# First-order current convergence at a contact edge

## Model and conventions

- Block of n-type Si: $-L<x<L$, depth $0<y<L$, width $w$. Two ideal contacts lie on the surface $y=0$ at $L/2\le|x|\le L$, held at $\pm V/2$. All other faces are insulating.
- Uniform electron density $N$ and mobility $\mu$, so $\sigma=qN\mu$ is constant and the potential $\psi$ is harmonic.
- Values: $L$ = 1000 nm, $w$ = 10000 nm, $N$ = 10¹⁷ cm⁻³, and an assumed mobility $\mu$ = 700 cm²/(V s). Conductances below are those of this model.
- By antisymmetry, take the half $x>0$, called $\Omega$, and scale $u=2\psi/V$. Then $u=0$ at $x=0$ and $u=1$ on the contact. With
$$g=\int_\Omega|\nabla u|^2\,dA,\qquad G=\tfrac12\,\sigma w\,g .$$
- Mesh: $\Omega$ is cut into $n^2$ squares of side $h=L/n$, $n$ even, each split by a diagonal. The contact edge is a node. The linear finite-element solution $u_h$ takes the boundary values exactly, and $g_h=\int_\Omega|\nabla u_h|^2dA$ gives $G_h$. The index on $G_8$, $G_{16}$, $G_{32}$ is $n$.

**Computing $g_h$.** Right-angled triangles couple nodes along their legs, which gives the four-neighbour stencil. A surface mode $\sin(q_ki)$, with $q_k=(2k+1)\pi/(2n)$ and $k=0,\dots,n-1$, satisfies the wall conditions. It decays in depth with $\cosh\mu_k=2-\cos q_k$. The insulating bottom gives it the surface stiffness
$$\tau_k=\sinh\mu_k\,\tanh(n\mu_k).$$
Tie the contact nodes together as node $c=n/2$. Then
$$M_{pp'}=\frac2n\sum_k\tau_k\,s_p(q_k)\,s_{p'}(q_k),\qquad g_h=\frac1{(M^{-1})_{cc}},$$
with $s_p=\sin(qp)$ for the free nodes $p<n/2$, and for the contact
$$s_c=\sum_{i=n/2}^{n-1}\sin(qi)+\tfrac12\sin(qn)=\frac{\sin(nq)\,\sin\frac{(n+1)q}2}{2\sin\frac q2}.$$

## Wrong attempt (its result is false)

1. Let $e=u-u_h$. It vanishes at $x=0$ and on the contact, and $u$ has no flux through the insulating faces. Hence $\int\nabla u\cdot\nabla e\,dA=0$ and
$$g_h-g=\int_\Omega|\nabla e|^2\,dA .$$
2. The elements are linear, so $\|\nabla e\|\le C h\,\|D^2u\|$ with $\|D^2u\|$ finite.
3. Therefore $G_h-G=O(h^2)$, and halving $h$ divides the error by 4.
4. From $G_8$ = 5.518 mA/V and $G_{16}$ = 5.348 mA/V, extrapolation gives
$$G^\ast=\frac{4G_{16}-G_8}{3},$$
that is, $G^\ast$ = 5.291 mA/V. The error assigned to $G_{16}$ is $(G_8-G_{16})/3$, or 1.1 % of $G^\ast$.

## Symptom

Halve $h$ once more: $G_{32}$ = 5.264 mA/V.

- The ratio $(G_8-G_{16})/(G_{16}-G_{32})$ is 2.03. Second order requires 4.
- Line 1 makes each $G_h$ an upper bound on $G$. Yet $G_{32}<G^\ast$, so $G\le G_{32}<G^\ast$, and $G^\ast$ cannot be the conductance.

## Faulty line

Line 2. Linear elements give a first-order gradient error if $D^2u$ is square-integrable. At the contact edge it is not.

Use polar coordinates at the edge, with $\theta=0$ along the contact and $\theta=\pi$ along the insulator. Separated harmonic functions that vanish on the contact are $r^\lambda\sin\lambda\theta$. Zero flux at $\theta=\pi$ requires $\cos\lambda\pi=0$, and finite energy requires $\lambda>0$. Thus
$$1-u=K r^{1/2}\sin\tfrac\theta2+O(r^{3/2}).$$
$K$ is not zero: $1-u>0$ inside $\Omega$ by the maximum principle, whereas the modes $\lambda=\tfrac32,\tfrac52,\dots$ change sign in $0<\theta<\pi$.

The leading term has $|D^2u|^2=K^2/(8r^3)$. Over the half-ring $\rho<r<R$,
$$\int|D^2u|^2\,dA=\frac{\pi K^2}{8}\left(\frac1\rho-\frac1R\right),$$
which diverges as $\rho\to0$.

## Mended derivation

Line 1 stands. Replace line 2 by bounds from both sides, for shape-regular, quasi-uniform triangles with a node at the contact edge.

**Upper bound.** $u_h$ minimises the energy among admissible piecewise linear functions. By line 1, applied to any such function, $\|\nabla e\|\le\|\nabla(u-v)\|$ for the nodal interpolant $v$.

- *Elements that do not touch the edge.* The interpolation error in the gradient is at most $Ch\max|D^2u|$, and $|D^2u|\le C'r^{-3/2}$ near the edge. The squared error sums to at most
$$C''h^2\int_{c h}^{R}r^{-3}\,r\,dr=O(h).$$
- *Elements that touch the edge.* $|\nabla u|^2$ is $K^2/(4r)$ to leading order, with integral $O(h)$. Nodal values differ by $O(h^{1/2})$, so $|\nabla v|^2=O(h^{-1})$ on an area $O(h^2)$, again $O(h)$.
- *Corners of $\Omega$.* Each is a right angle. Reflection, even across insulating sides and odd (after subtracting the boundary value) across sides of fixed potential, extends $u$ smoothly. The contribution is $O(h^2)$.

**Lower bound.** An element touching the edge contains a sector of radius $\rho\ge ch$ and opening $\beta$ bounded below. There $\nabla u_h$ is constant. The best constant vector leaves, for the leading term,
$$K^2\rho\left[\frac\beta4-\frac{32}{9\beta}\sin^2\frac\beta4\right]\ \ge\ \frac{K^2\rho\beta}{36},$$
where $\sin(\beta/4)\le\beta/4$ was used. The remaining terms of $\nabla u$ are $O(r^{1/2})$, with norm $O(h^{3/2})$ on the sector, so they do not alter the order $h^{1/2}$ of the norm.

**Result.** For sufficiently small $h$, with positive constants $c_1,c_2$,
$$c_1h\le g_h-g\le c_2h,\qquad \|\nabla(u-u_h)\|\sim h^{1/2},\qquad G_h-G\sim h,\quad G_h>G,$$
where $\sim$ means bounded above and below by positive multiples.

## Size of the error

**Reference value.** Write $\mathcal K(m)=\int_0^{\pi/2}d\varphi/\sqrt{1-m\sin^2\varphi}$. The map
$$x+iy=\frac{L}{2\mathcal K(1/2)}\int_0^\omega\frac{dt}{\sqrt{t(1-t)(1-t/2)}}$$
takes the upper half-plane to $\Omega$, with corners at $\omega=0,1,2,\infty$. The contact edge $x=L/2$ lies at $\omega=s=2-\sqrt2$.

A second map, $\int_0^\omega dt/\sqrt{t(s-t)(1-t)}$, produces a rectangle whose opposite sides are the two electrodes. Their separation is $2\mathcal K(s)$ and their length $2\mathcal K(1-s)$. Dirichlet energy is conformally invariant, so
$$g=\frac{\mathcal K(1-s)}{\mathcal K(s)}.$$
This gives $g$ = 0.9240 and $G$ = 5.182 mA/V.

| $n$ | $h$ (nm) | $G_h$ (mA/V) | $(G_h-G)/G$ (%) |
|---|---|---|---|
| 8 | 125 | 5.518 | 6.49 |
| 16 | 62.5 | 5.348 | 3.21 |
| 32 | 31.2 | 5.264 | 1.60 |

The last two rows give an observed order $\log_2[(G_{16}-G)/(G_{32}-G)]$ = 1.01.

- The slip's $G^\ast$ is too high by 2.12 %.
- The true error of $G_{16}$ is 2.93 times the error that the slip assigned to it.
- With the ansatz $G_h=G+Ch$, the same two meshes give $2G_{16}-G_8$ = 5.178 mA/V, which differs from $G$ by 0.073 %.

$h$ is varied at fixed $L$ = 1000 nm, $w$ = 10000 nm, $N$ = 10¹⁷ cm⁻³ and $\mu$ = 700 cm²/(V s); the points are the computed $G_h$, and the two curves are the first-order and second-order forms through $G_8$ and $G_{16}$. The third point, $G_{32}$, falls on the straight line to within the resolution of the plot and clearly below the parabola. At $h=0$ the line ends close to the exact $G$, whereas the parabola ends at the slip's $G^\ast$, well above it.

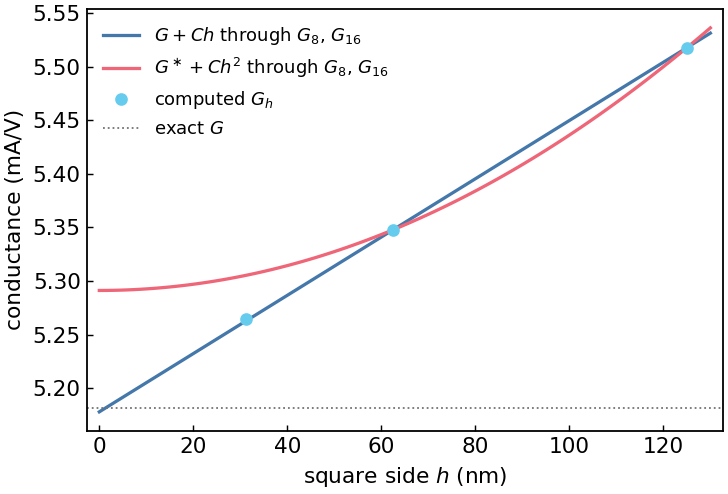

